# The Ornstein–Zernike equation in Fourier space

## Premises and conventions

I consider a classical fluid of identical, structureless particles in three dimensions, in the grand canonical ensemble at temperature $T$ and chemical potential $\mu$, with $\beta=1/k_BT$. The potential energy $U_N$ of $N$ particles is unchanged by translations and rotations. As a probe I add an external potential $v(\mathbf r)$, and I define

$$\psi(\mathbf r)=\beta[\mu-v(\mathbf r)],\qquad \hat\rho(\mathbf r)=\sum_{i=1}^{N}\delta(\mathbf r-\mathbf r_i).$$

With $\Lambda$ the thermal wavelength, the grand partition function is

$$\Xi[\psi]=\sum_{N=0}^{\infty}\frac{1}{N!\,\Lambda^{3N}}\int d^3r_1\cdots d^3r_N\,\exp\Big[-\beta U_N+\int\psi(\mathbf r)\hat\rho(\mathbf r)\,d^3r\Big].\tag{1}$$

My results hold under three premises.

1. For $v=0$ and in the thermodynamic limit, the fluid is a single homogeneous, isotropic phase of number density $\rho>0$. Near this state the mean density profile and $\psi$ are differentiable functionals of each other.
2. The total correlation function $h(r)$, defined in Step 1, is bounded and absolutely integrable.
3. The structure factor $S(k)$, also defined in Step 1, has no zero for any real $k$, including $k=0$.

I write a Fourier transform with a tilde. For a function of $r=|\mathbf r|$ the angular integration gives

$$\tilde f(k)=\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r=4\pi\int_0^\infty r^2f(r)\,\frac{\sin kr}{kr}\,dr,\tag{2}$$

and the inverse transform carries the factor $(2\pi)^{-3}$. A star denotes the convolution $(f*g)(\mathbf r)=\int f(|\mathbf r-\mathbf s|)\,g(s)\,d^3s$.

## Step 1. Density fluctuations and the structure factor

Each derivative of (1) with respect to $\psi$ brings down one factor $\hat\rho$. The first derivative of $\ln\Xi$ is therefore the mean density,

$$\frac{\delta\ln\Xi}{\delta\psi(\mathbf r)}=\langle\hat\rho(\mathbf r)\rangle\equiv\rho(\mathbf r).$$

In the second derivative I differentiate both the weighted sum and its normalisation $1/\Xi$, which gives the covariance

$$G(\mathbf r,\mathbf r')\equiv\frac{\delta\rho(\mathbf r)}{\delta\psi(\mathbf r')}=\langle\hat\rho(\mathbf r)\hat\rho(\mathbf r')\rangle-\rho(\mathbf r)\rho(\mathbf r').\tag{3}$$

The product $\hat\rho(\mathbf r)\hat\rho(\mathbf r')$ is a double sum over particles $i$ and $j$. The terms with $i=j$ average to $\rho(\mathbf r)\delta(\mathbf r-\mathbf r')$. The terms with $i\ne j$ average to the pair density, which in the uniform fluid I write as $\rho^2g(|\mathbf r-\mathbf r'|)$. This defines the radial distribution function $g$ and the total correlation function $h=g-1$. Equation (3) becomes

$$G(\mathbf r,\mathbf r')=\rho\,\delta(\mathbf r-\mathbf r')+\rho^2h(|\mathbf r-\mathbf r'|).\tag{4}$$

I define the structure factor as the variance per particle of a Fourier component of the density in a large spherical observation volume $V$:

$$S(k)=\lim_{V\to\infty}\frac{\langle|\delta\hat\rho_{\mathbf k}|^2\rangle}{\rho V},\qquad \delta\hat\rho_{\mathbf k}=\int_V[\hat\rho(\mathbf r)-\rho]\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r.$$

Inserting (4) and integrating at fixed separation, I find

$$\langle|\delta\hat\rho_{\mathbf k}|^2\rangle=\rho V+\rho^2\int w(\mathbf r)\,h(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r,$$

where $w(\mathbf r)$ is the volume that $V$ shares with its copy shifted by $\mathbf r$. The ratio $w/V$ lies between 0 and 1 and tends to 1 at each fixed $\mathbf r$. By premise 2 and dominated convergence I may take the limit under the integral:

$$S(k)=1+\rho\tilde h(k).\tag{5}$$

A variance cannot be negative, so premise 3 amounts to $S(k)>0$.

## Step 2. The direct correlation function

Equation (3) gives the change of density caused by a change of $\psi$. To obtain the inverse response I take the density as the independent variable, as premise 1 allows, and define the intrinsic free energy by the Legendre transform

$$\beta F[\rho]=\int\psi(\mathbf r)\rho(\mathbf r)\,d^3r-\ln\Xi[\psi].$$

When I vary this expression, the two terms containing $\delta\psi$ cancel because $\delta\ln\Xi/\delta\psi=\rho$. What remains is $\delta(\beta F)/\delta\rho(\mathbf r)=\psi(\mathbf r)$.

For $U_N=0$ the sum (1) is an exponential series, and $\ln\Xi=\Lambda^{-3}\int e^{\psi}d^3r$. Then $\rho(\mathbf r)=\Lambda^{-3}e^{\psi(\mathbf r)}$, and the Legendre transform gives the ideal-gas functional

$$\beta F_{\rm id}[\rho]=\int\rho(\mathbf r)\big[\ln\big(\Lambda^3\rho(\mathbf r)\big)-1\big]\,d^3r.$$

For the interacting fluid I write $F=F_{\rm id}+F_{\rm ex}$, so that

$$\psi(\mathbf r)=\ln\big(\Lambda^3\rho(\mathbf r)\big)+\frac{\delta(\beta F_{\rm ex})}{\delta\rho(\mathbf r)}.$$

I define the direct correlation function, with its sign, by

$$c(\mathbf r,\mathbf r')=-\frac{\delta^2(\beta F_{\rm ex})}{\delta\rho(\mathbf r)\,\delta\rho(\mathbf r')}.$$

In the uniform fluid, translation and rotation invariance make it a function of $|\mathbf r-\mathbf r'|$. Differentiating $\psi$ once more and evaluating at uniform density, I get

$$\frac{\delta\psi(\mathbf r)}{\delta\rho(\mathbf r')}=\frac{\delta(\mathbf r-\mathbf r')}{\rho}-c(|\mathbf r-\mathbf r'|).\tag{6}$$

## Step 3. The equation in real space

The kernels (4) and (6) are the derivatives of two mutually inverse maps. The chain rule therefore requires

$$\int\frac{\delta\psi(\mathbf r_1)}{\delta\rho(\mathbf r_3)}\,\frac{\delta\rho(\mathbf r_3)}{\delta\psi(\mathbf r_2)}\,d^3r_3=\delta(\mathbf r_1-\mathbf r_2).$$

With $r_{ij}=|\mathbf r_i-\mathbf r_j|$, multiplying out the two kernels gives four terms:

$$\delta(\mathbf r_1-\mathbf r_2)+\rho h(r_{12})-\rho c(r_{12})-\rho^2\int c(r_{13})\,h(r_{32})\,d^3r_3=\delta(\mathbf r_1-\mathbf r_2).$$

I cancel the delta functions and divide by $\rho$. The result is the Ornstein–Zernike equation,

$$h=c+\rho\,c*h.\tag{7}$$

## Step 4. The equation in Fourier space

For two absolutely integrable functions, Fubini's theorem lets me exchange the integrations in the transform of their convolution. Substituting $\mathbf u=\mathbf r-\mathbf s$ then separates the double integral:

$$\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\int d^3s\,f(|\mathbf r-\mathbf s|)\,g(s)=\int d^3u\,f(u)\,e^{-i\mathbf k\cdot\mathbf u}\int d^3s\,g(s)\,e^{-i\mathbf k\cdot\mathbf s}=\tilde f(k)\,\tilde g(k).$$

To apply this to (7) I need $c$ to be absolutely integrable. Wiener's theorem states that if $f$ is absolutely integrable and $1+\tilde f$ has no zero at real wavevector, then $\tilde f/(1+\tilde f)$ is the transform of an absolutely integrable function. Premises 2 and 3 are these conditions for $f=\rho h$. Hence there is an absolutely integrable $c_W$ with $(1-\rho\tilde c_W)(1+\rho\tilde h)=1$. The kernel $\delta/\rho-c_W$ is then an inverse of $G$, and since an inverse is unique, $c=c_W$.

The transform of (7) is thus an algebraic equation at each wavenumber:

$$\tilde h(k)=\tilde c(k)+\rho\,\tilde c(k)\,\tilde h(k).\tag{8}$$

I multiply by $\rho$, add 1 to both sides and collect the terms into the product $(1-\rho\tilde c)(1+\rho\tilde h)=1$. The second factor is $S(k)$, which is finite by premise 2 and positive by premise 3, so the first factor is finite and positive too. Dividing, I obtain the central result:

$$\boxed{\;\tilde h(k)=\frac{\tilde c(k)}{1-\rho\tilde c(k)},\qquad S(k)=1+\rho\tilde h(k)=\frac{1}{1-\rho\tilde c(k)}\;}\tag{9}$$

In particular, $\rho\tilde c(k)<1$ at every $k$ in each state that satisfies the premises.

## Step 5. When the chains can be summed

Substituting (7) repeatedly into its own right-hand side gives, for any $n\ge1$,

$$h=\sum_{m=1}^{n}\rho^{m-1}c^{*m}+\rho^n\,c^{*n}*h,$$

where $c^{*m}$ is the convolution of $m$ factors $c$. The sum begins $c+\rho\,c*c+\rho^2c*c*c$. Its $m$th term is a chain of $m$ links $c$ that joins the two fixed points through $m-1$ intermediate points, each integrated with weight $\rho$.

I abbreviate $z=\rho\tilde c(k)$. After transformation and multiplication by $\rho$, the chain with $m$ links contributes $z^m$, and the last term becomes $z^n(S-1)$. Equation (9) gives $S-1=zS$, so the partial sum and its remainder are

$$S_n=\sum_{m=0}^{n}z^m,\qquad S-S_n=z^{n+1}S.\tag{10}$$

Because $S>0$, the remainder tends to zero if and only if $|z|<1$. I have already shown that $z<1$. Since $z=1-1/S$, the other condition, $z>-1$, is equivalent to $S>1/2$. Therefore

$$S_n(k)\to S(k)\quad\text{if and only if}\quad S(k)>\tfrac12.\tag{11}$$

I derived (9) without expanding in chains, so it also holds at wavenumbers where the chain series diverges.

## Step 6. Zero wavenumber and the compressibility

I now keep $v=0$ and change the chemical potential by $d\mu$ at fixed temperature. This is the uniform variation $\delta\psi=\beta\,d\mu$. By (3), (4) and (5), the density changes by

$$d\rho=\beta\,d\mu\int G(\mathbf r,\mathbf r')\,d^3r'=\beta\rho\,[1+\rho\tilde h(0)]\,d\mu=\beta\rho\,S(0)\,d\mu.$$

At fixed temperature the Gibbs–Duhem relation for the pressure is $dP=\rho\,d\mu$. Eliminating $d\mu$ leaves $d\rho=\beta S(0)\,dP$. Together with (9) at $k=0$, this gives

$$\boxed{\;1-\rho\int c(r)\,d^3r=\frac{1}{S(0)}=\frac{1}{k_BT}\Big(\frac{\partial P}{\partial\rho}\Big)_T\;}\tag{12}$$

In terms of the isothermal compressibility $\kappa_T=\rho^{-1}(\partial\rho/\partial P)_T$, the same statement reads $S(0)=\rho k_BT\kappa_T$. For the ideal gas $F_{\rm ex}=0$, so $c=0$ and $S=1$. Thus $S(0)$ is the ratio of the fluid's compressibility to that of an ideal gas at the same density and temperature.

## Step 7. The approach to a critical point

By an approach to a critical point I mean a sequence of states, each satisfying the three premises, along which $\rho$ and $T$ tend to finite positive limits $\rho_c$ and $T_c$ while $(\partial P/\partial\rho)_T\to0$ from above. Equations (5) and (12) then give

$$\int h(r)\,d^3r=\frac{S(0)-1}{\rho}\to\infty,\qquad \int c(r)\,d^3r\to\frac{1}{\rho_c}.\tag{13}$$

The volume integral of $h$ diverges, while that of $c$ stays finite. The divergence comes from the vanishing denominator in (9): as $z\to1$ at $k=0$, the contribution $z^m$ of every chain tends to 1.

A finite volume integral does not imply a finite range, if I measure range by the second moment $M_2=\int r^2c(r)\,d^3r$. To prove this I take, for any length $\ell$, the function

$$\rho c(r)=\frac{1}{\pi^2\ell^3\,(1+r^2/\ell^2)^2}.$$

Its volume integral is 1, as (13) requires in the limit. Yet $r^4c(r)$ tends to a nonzero constant at large $r$, so $M_2$ is infinite.

A short range of $c$ is therefore an additional premise. For the rest of this step I assume that $r^2c(r)$ is absolutely integrable and that $M_2$ tends to a finite positive limit. The bound $|1-\sin u/u|\le u^2/6$ lets me expand (2) under the integral, which gives $\tilde c(k)=\tilde c(0)-M_2k^2/6+o(k^2)$. Inserting this in (9), I find

$$\frac{1}{S(k)}=\frac{1+\xi^2k^2}{S(0)}+o(k^2),\qquad \xi^2=\frac{\rho M_2}{6}\,S(0).\tag{14}$$

Under the additional premise, the correlation length $\xi$ defined by (14) diverges as $S(0)^{1/2}$, although the second moment of $c$ stays finite.

## Step 8. Closing the equation for hard spheres

Equation (7) connects two unknown functions, so I need a second relation to calculate either. I take hard spheres of diameter $\sigma$ and packing fraction $\eta=\pi\rho\sigma^3/6$, and I use the variables $x=r/\sigma$ and $q=k\sigma$. Two centres cannot be closer than $\sigma$, so $g=0$ inside the core. Outside the core I adopt the Percus–Yevick closure as the definition of my model:

$$h(x)=-1\quad(x<1),\qquad c(x)=0\quad(x>1).\tag{15}$$

Baxter's factorisation theorem applies when $c$ vanishes beyond a finite distance, $h$ is absolutely integrable and $1-\rho\tilde c$ is positive for real $k$. It supplies a real function $Q(x)$ on $0\le x\le1$, with $Q(1)=0$, such that

$$1-\rho\tilde c=\Big|1-12\eta\int_0^1Q(x)\,e^{iqx}\,dx\Big|^2,$$

and it splits (7) into the pair

$$x\,h(x)=-Q'(x)+12\eta\int_0^1(x-t)\,h(|x-t|)\,Q(t)\,dt,\tag{16}$$

$$x\,c(x)=-Q'(x)+12\eta\int_x^1Q'(t)\,Q(t-x)\,dt.\tag{17}$$

I use both for $0<x<1$. There $|x-t|<1$, so I can put $h=-1$ on both sides of (16). This makes $Q'$ linear:

$$Q'(x)=ax+b,\qquad a=1-12\eta\int_0^1Q\,dt,\qquad b=12\eta\int_0^1t\,Q\,dt.$$

With $Q(1)=0$ I have $Q(x)=\tfrac12a(x^2-1)+b(x-1)$. Its two moments are $\int_0^1Q\,dt=-a/3-b/2$ and $\int_0^1tQ\,dt=-a/8-b/6$. The conditions on $a$ and $b$ become $a=1+4\eta a+6\eta b$ and $b=-\tfrac32\eta a-2\eta b$, with the solution

$$a=\frac{1+2\eta}{(1-\eta)^2},\qquad b=-\frac{3\eta}{2(1-\eta)^2}.\tag{18}$$

The integral in (17) is now a polynomial:

$$\int_x^1Q'(t)\,Q(t-x)\,dt=-\frac{Q(0)^2}{2}+ax\int_0^1Q\,dt+\frac{(a+b)^2}{2}x^2-\frac{a^2}{24}x^4.$$

Since $Q(0)=-1/[2(1-\eta)]$, the constant terms in (17) cancel: $-b-6\eta Q(0)^2=0$. The linear terms combine to $-ax+a(1-a)x=-a^2x$. Dividing by $x$, I obtain

$$c(x)=-a^2+6\eta(a+b)^2x-\tfrac12\eta a^2x^3\qquad(x<1).\tag{19}$$

I transform (19) with (2), using $4\pi\rho\sigma^3=24\eta$:

$$z(q)=\frac{24\eta}{q}\Big[-a^2I_1+6\eta(a+b)^2I_2-\tfrac12\eta a^2I_4\Big].\tag{20}$$

Here $I_p=\int_0^1x^p\sin qx\,dx$, and repeated integration by parts gives

$$I_1=\frac{\sin q-q\cos q}{q^2},\qquad I_2=\frac{2q\sin q+(2-q^2)\cos q-2}{q^3},$$

$$I_4=\frac{(4q^3-24q)\sin q-(q^4-12q^2+24)\cos q+24}{q^5}.$$

At $q=0$ the factorisation and the definition of $a$ give $1-z(0)=a^2$, so that

$$S(0)=\frac{1}{a^2}=\frac{(1-\eta)^4}{(1+2\eta)^2}.\tag{21}$$

I can check this directly against (7) at $r=0$. Because $h=-1$ wherever $c$ is nonzero, that equation reads $-1=c(0)-z(0)$. With $c(0)=-a^2$ from (19), it again gives $1-z(0)=a^2$.

## Numerical illustration

I evaluate the Percus–Yevick model at packing fraction $\eta$ = 0.4, which corresponds to $\rho\sigma^3$ = 0.764. Equation (18) gives $a$ = 5 and $b$ = −1.67. By (19), the direct correlation function is −25 at the origin and −3.33 just inside contact.

At zero wavenumber, $\rho\int c\,d^3r$ = −24. Equation (12) then assigns to the model the value $(\partial P/\partial\rho)_T/k_BT$ = 25, so its compressibility is $S(0)$ = 0.0400 times that of the ideal gas.

The table lists $z$ from (20), $S$ from (9) and the sum $S_{10}$ of the chains with up to ten links from (10). Its first row uses (21), and its fourth row lies at the maximum of $S$ between $q=6$ and $q=7$.

| $q=k\sigma$ | $z=\rho\tilde c$ | $S$ | $S_{10}$ | Chain series |
|---|---|---|---|---|
| 0 | −24 | 0.0400 | 6.09 × 10¹³ | diverges |
| 2 | −17.3 | 0.0546 | 2.31 × 10¹² | diverges |
| 4 | −5.41 | 0.156 | 1.80 × 10⁷ | diverges |
| 6.64 | 0.512 | 2.048 | 2.046 | converges |
| 9 | −0.380 | 0.7246 | 0.7247 | converges |

Between the third and fourth rows, $S$ passes through $1/2$ at $q$ = 5.19, where $z=-1$ and the convergence condition (11) is at its boundary.

The structure factor $S$ from (9) and (20) is plotted against $q$ for $\eta$ = 0.4 and for two lower packing fractions. By (11), the chain series converges only where a curve lies above the line $S=1/2$, which holds at every wavenumber for the most dilute fluid but only beyond $q$ = 5.19 for the densest. Below that line the series diverges, while (9) still gives a smooth, positive $S$.

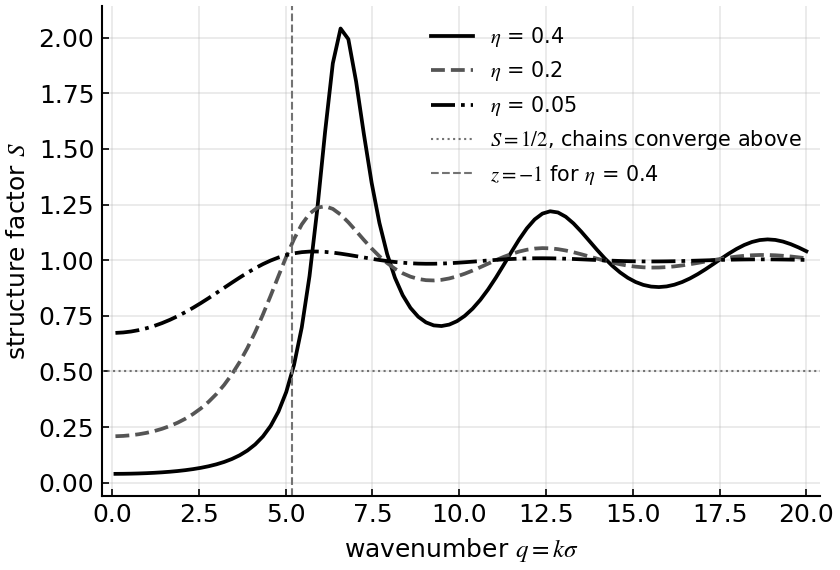

To check (9) across both kinds of wavenumber, I transform back to real space. Equation (9) gives $\rho(\tilde h-\tilde c)=z^2/(1-z)$, and the inverse of (2), with $2\pi^2\rho\sigma^3=12\pi\eta$, turns this into

$$h(x)=c(x)+\frac{1}{12\pi\eta\,x}\int_0^\infty q\,\sin(qx)\,\frac{z(q)^2}{1-z(q)}\,dq.$$

At $x=1/2$, equation (19) gives $c$ = −12.29. The integral term, evaluated numerically from $q$ = 0.05 to $q$ = 100, contributes 11.29. Their sum is $h$ = −1.00, which reproduces the core condition $h=-1$ of (15).